# Building a static dielectric response from vibrations

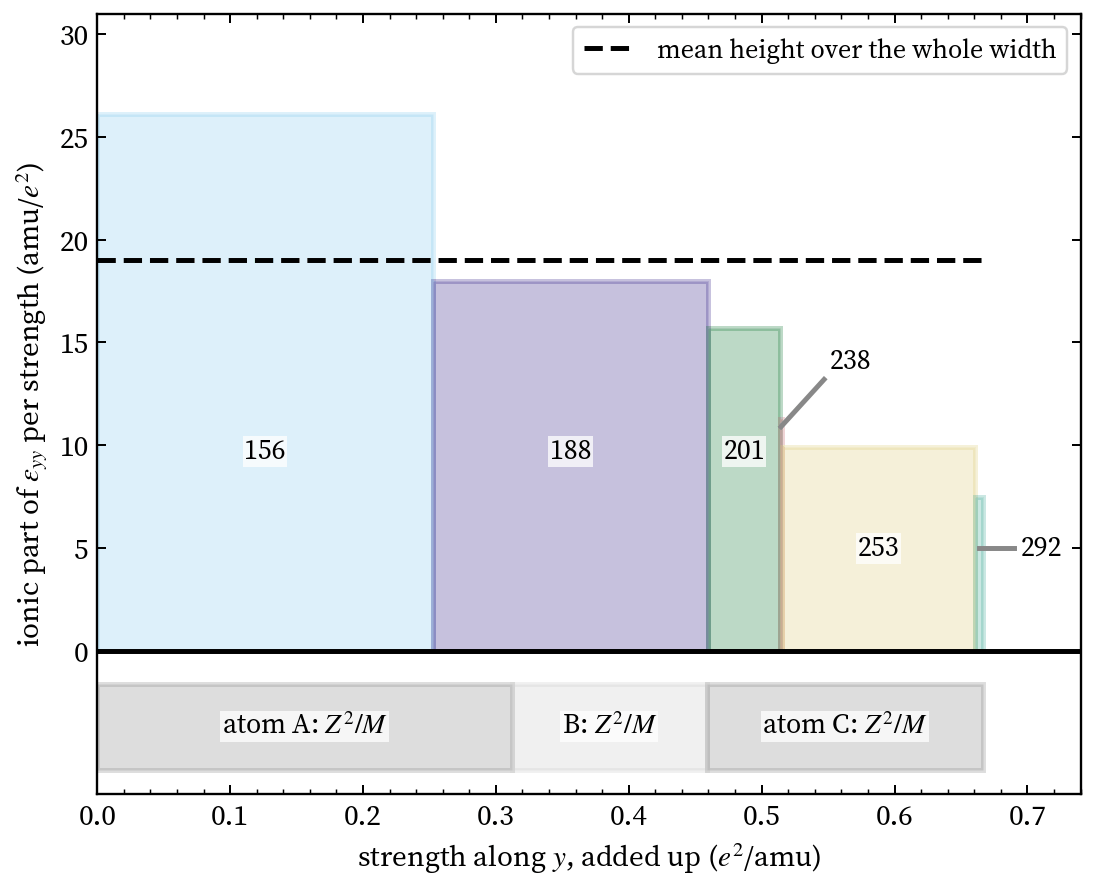

The crystal here is an invented model with three atoms, A, B and C, in a cell of fixed shape. Each coloured block is one optical vibration, labelled with its wavenumber in cm⁻¹ at zero macroscopic field. Together the blocks show how much the moving ions add to the dielectric constant $\epsilon_{yy}$.

## One block, one oscillator

Describe a vibration by a mass-weighted coordinate $Q$, and let $\bar Z$ be the dipole along $y$ per unit of $Q$. A steady field $E$ along $y$ pushes with force $\bar Z E$, and the springs pull back with $\omega^2 Q$. At balance,

$$Q=\frac{\bar Z E}{\omega^2},\qquad \text{dipole}=\bar Z Q=\frac{\bar Z^2}{\omega^2}E .$$

The charge enters twice: once to feel the field, once to make the dipole. The width of a block is the strength $\bar Z^2$, its height is proportional to $1/\omega^2$, and its area is the vibration's contribution to $\epsilon_{yy}$.

Compare the blocks 156 and 253. The frequencies alone make the first taller by $(253/156)^2\approx2.6$. It is also about 1.7 times as wide, so it contributes roughly four and a half times as much. The block 238 is taller than 253, yet it is only a sliver: that vibration has almost no dipole along $y$.

## What fixes the total width

Now switch the field on suddenly. At the first instant nothing has moved, so the springs exert no force. Each atom accelerates in proportion to $Z/M$, where $M$ is its mass and $Z$ its Born charge, the dipole produced per displacement. The dipole's acceleration is therefore proportional to the sum of $Z^2/M$ (with $Z^2$ summed over the three directions of displacement). Described by vibrations, the same acceleration is proportional to the sum of $\bar Z^2$.

That is why the grey strip and the coloured row end at the same place. Only this end has to match. The inner edges near 0.46 almost line up too, but nothing in the argument requires it: a vibration generally moves all three atoms.

The dashed line spreads the total area evenly over this width. Multiply its height by the width, and you have the whole ionic part of $\epsilon_{yy}$.

Finally, double the mass of B, keeping charges and springs. Its grey piece halves, and the full width shrinks from about 0.67 to 0.59. The area, however, cannot change: in a steady field the ions come to rest where electric and spring forces balance, and mass has no say in that. The dashed line must therefore rise, to about 21. Heavier atoms give the vibrations less strength in total, and lower frequencies make up for it exactly.